\section*{How sensitive is the output of a BBr$_3$ bubbler to temperature and pressure?}

I feed a boron predeposition furnace from a BBr$_3$ bubbler. The liquid is at 30 $^\circ$C, the pressure above it is 200 mbar, and the nitrogen carrier enters at a fixed molar flow. How much does the molar flow of BBr$_3$ change if the temperature is off by 0.5 K, or if the pressure is off by 1\,\%? I can see that a warmer liquid gives more vapour, but I don't see how the total pressure enters, or what happens to the two errors as the liquid gets close to boiling. I would like a derivation that shows every assumption.

\section*{Answer}

Let $n_c$ be the molar flow of carrier, $n$ the molar flow of source vapour leaving the bubbler, $T$ the absolute temperature of the liquid, $P$ the total pressure in the gas space above it, $p_v(T)$ the vapour pressure of the liquid, $L$ its molar heat of vaporisation and $R$ the gas constant. The two sensitivities are
\begin{equation}
\left(\frac{\partial\ln n}{\partial T}\right)_{P,n_c}=\frac{L}{RT^2}\,\frac{P}{P-p_v},
\qquad
\left(\frac{\partial\ln n}{\partial\ln P}\right)_{T,n_c}=-\frac{P}{P-p_v}.
\label{eq:result}
\end{equation}
The same factor $P/(P-p_v)$ amplifies both errors, and it grows without bound as $p_v$ approaches $P$.

\subsection*{Premises}

\begin{enumerate}
\item The bubbler runs in a steady state. The carrier neither dissolves in the liquid nor reacts, so it leaves at the molar flow $n_c$ at which it enters.
\item The gas space is uniform, and the outgoing stream has its composition. The gas is an ideal mixture of carrier and source vapour.
\item The gas is saturated at the liquid temperature: the partial pressure of the source is $p_v(T)$. The liquid is a pure substance, and the effect of the carrier and of the total pressure on $p_v$ is neglected.
\item In the Clapeyron equation the molar volume of the liquid is neglected against that of the vapour, and $L>0$.
\item The liquid is below its boiling point at the pressure $P$, so $0<p_v<P$.
\end{enumerate}

\subsection*{Step 1: the delivered flow}

In an ideal mixture the mole fraction of a component is its partial pressure divided by the total pressure. For the source vapour this is
\begin{equation}
y=\frac{p_v(T)}{P}.
\label{eq:y}
\end{equation}
The outgoing stream carries $n+n_c$ moles per unit time, of which the fraction $y$ is source vapour:
\begin{equation}
n=y\,(n+n_c).
\end{equation}
Collecting the terms in $n$ gives $n(1-y)=y\,n_c$, and therefore
\begin{equation}
n=n_c\,\frac{y}{1-y}=n_c\,\frac{p_v}{P-p_v}.
\label{eq:flow}
\end{equation}
The denominator is the partial pressure of the carrier. A fixed carrier flow takes along more source vapour when the vapour pressure rises, and also when the carrier's own share of the pressure falls.

\subsection*{Step 2: one variable for both errors}

At fixed $n_c$, Eq.~(\ref{eq:flow}) depends on temperature and pressure through $y$ alone. Its logarithm is $\ln n=\ln n_c+\ln y-\ln(1-y)$, so
\begin{equation}
d\ln n=\left(\frac{1}{y}+\frac{1}{1-y}\right)dy=\frac{dy}{y(1-y)}=\frac{d\ln y}{1-y}.
\label{eq:dlnn}
\end{equation}
By Eq.~(\ref{eq:y}), $1/(1-y)=P/(P-p_v)$ and $d\ln y=d\ln p_v-d\ln P$. Hence
\begin{equation}
d\ln n=\frac{P}{P-p_v}\left(d\ln p_v-d\ln P\right).
\label{eq:both}
\end{equation}

\subsection*{Step 3: the vapour pressure}

Along the coexistence line of a pure liquid and its vapour, the Clapeyron equation reads
\begin{equation}
\frac{dp_v}{dT}=\frac{L}{T\,(v_g-v_l)},
\end{equation}
where $v_g$ and $v_l$ are the molar volumes of vapour and liquid. Premise 4 removes $v_l$, and the ideal gas law gives $v_g=RT/p_v$. Thus
\begin{equation}
\frac{dp_v}{dT}=\frac{L\,p_v}{RT^2},
\qquad\mbox{or}\qquad
d\ln p_v=\frac{L}{RT^2}\,dT.
\label{eq:cc}
\end{equation}

\subsection*{Step 4: the sensitivities}

Inserting Eq.~(\ref{eq:cc}) into Eq.~(\ref{eq:both}) gives
\begin{equation}
d\ln n=\frac{P}{P-p_v}\left(\frac{L}{RT^2}\,dT-d\ln P\right).
\label{eq:total}
\end{equation}
Setting $dP=0$ gives the first part of Eq.~(\ref{eq:result}), and setting $dT=0$ gives the second. The signs are opposite: a warmer liquid raises the dose, a higher pressure lowers it. The two errors cancel to first order when $d\ln P=L\,dT/(RT^2)$.

\subsection*{Step 5: approach to boiling}

Let $T_b$ be the temperature at which $p_v(T_b)=P$. Since $L>0$, the vapour pressure rises with temperature, and $P-p_v$ falls to zero as $T$ rises to $T_b$ at fixed $P$. The factor $P/(P-p_v)$ then diverges, while $L/(RT^2)$ tends to a positive finite value. Both sensitivities therefore diverge.

The rate of divergence follows from the definition of the derivative and Eq.~(\ref{eq:cc}):
\begin{equation}
\lim_{T\to T_b}\frac{P-p_v(T)}{T_b-T}=\left.\frac{dp_v}{dT}\right|_{T_b}=\frac{L\,P}{RT_b^2},
\end{equation}
with $L$ taken at $T_b$. Multiplying the temperature sensitivity by $T_b-T$ and using this limit gives
\begin{equation}
\lim_{T\to T_b}\,(T_b-T)\left(\frac{\partial\ln n}{\partial T}\right)_{P,n_c}=1.
\label{eq:limit}
\end{equation}
Close to boiling the relative error per kelvin thus approaches the reciprocal of the distance to the boiling point, whatever the value of $L$.

\subsection*{Step 6: errors of finite size}

Equation~(\ref{eq:total}) is linear in small errors. For a finite temperature change from $T_0$ to $T$, take $L$ as constant over the interval and integrate Eq.~(\ref{eq:cc}):
\begin{equation}
p_v(T)=p_v(T_0)\exp\left[\frac{L}{R}\left(\frac{1}{T_0}-\frac{1}{T}\right)\right].
\label{eq:pv}
\end{equation}
At fixed pressure and carrier flow, Eq.~(\ref{eq:flow}) then gives
\begin{equation}
\frac{n(T)}{n(T_0)}=\frac{p_v(T)}{p_v(T_0)}\,\frac{P-p_v(T_0)}{P-p_v(T)}.
\label{eq:finiteT}
\end{equation}
If instead the pressure changes from $P$ to $P(1+\varepsilon)$ at fixed temperature, the ratio of the new flow $n'$ to the old flow $n$ is
\begin{equation}
\frac{n'}{n}=\frac{P-p_v}{P(1+\varepsilon)-p_v}=\left(1+\frac{\varepsilon P}{P-p_v}\right)^{-1}.
\label{eq:finiteP}
\end{equation}
Both formulas require that the liquid stays below boiling after the change.

\subsection*{Your bubbler in numbers}

I model the BBr$_3$ source with an assumed vapour pressure of 110 mbar at 30 $^\circ$C and an assumed constant heat of vaporisation of 35 kJ/mol. The results belong to this model and are not measured properties of BBr$_3$. The temperature is $T_0=$ 303.15 K, and the total pressure is 200 mbar.

The amplification factor and the relative slope of the vapour pressure are
\begin{equation}
\frac{P}{P-p_v}=2.22,
\qquad
\frac{L}{RT_0^2}=0.0458\ \mathrm{K^{-1}}.
\end{equation}
Their product is the temperature sensitivity, 0.102 K$^{-1}$. The pressure sensitivity is minus the amplification factor.

\begin{itemize}
\item \textbf{Temperature too high by 0.5 K.} The linear estimate is a dose increase of 5.09\,\%. Equations~(\ref{eq:pv}) and~(\ref{eq:finiteT}) give 5.29\,\%.
\item \textbf{Pressure too high by 1\,\%.} The linear estimate is a dose decrease of 2.22\,\%. Equation~(\ref{eq:finiteP}) gives 2.17\,\%.
\end{itemize}

Setting $p_v(T_b)=P$ in Eq.~(\ref{eq:pv}) gives the model's boiling point,
\begin{equation}
T_b=\left[\frac{1}{T_0}-\frac{R}{L}\ln\frac{P}{p_v(T_0)}\right]^{-1}=316.8\ \mathrm{K},
\end{equation}
which lies 13.6 K above the operating temperature. For the stated errors, the temperature error changes the dose more than the pressure error does.

The full temperature sensitivity from Eq.~(\ref{eq:result}) is compared with its limit near boiling, $1/(T_b-T)$, and with the relative slope of the vapour pressure alone, $L/(RT^2)$, for the model source at a fixed total pressure of 200 mbar and a fixed carrier flow. Close to boiling the full result merges with the first, and far below boiling it approaches the second. At your operating point, 13.6 K below boiling, it lies clearly above both.

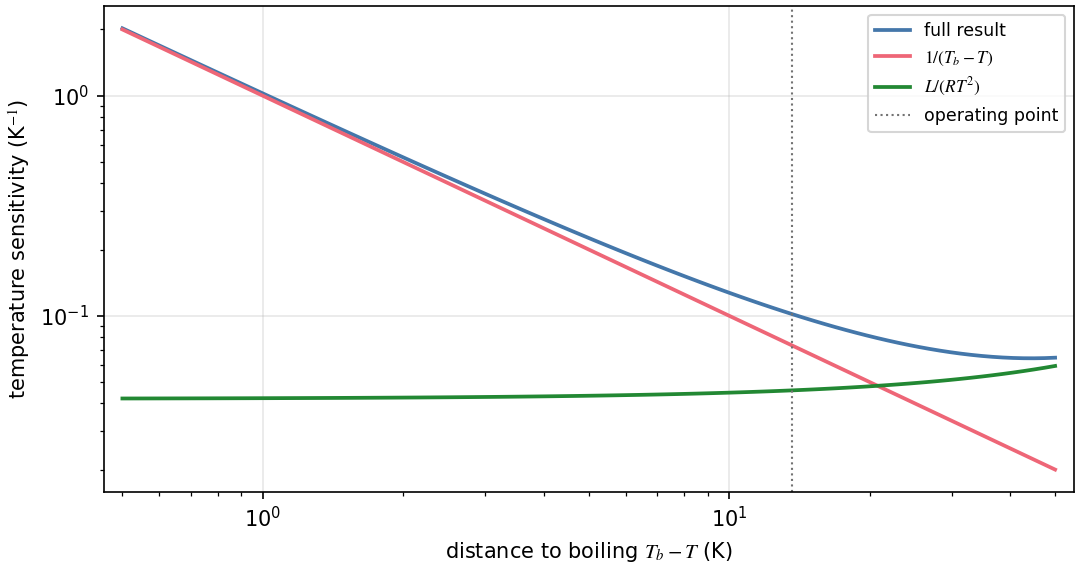

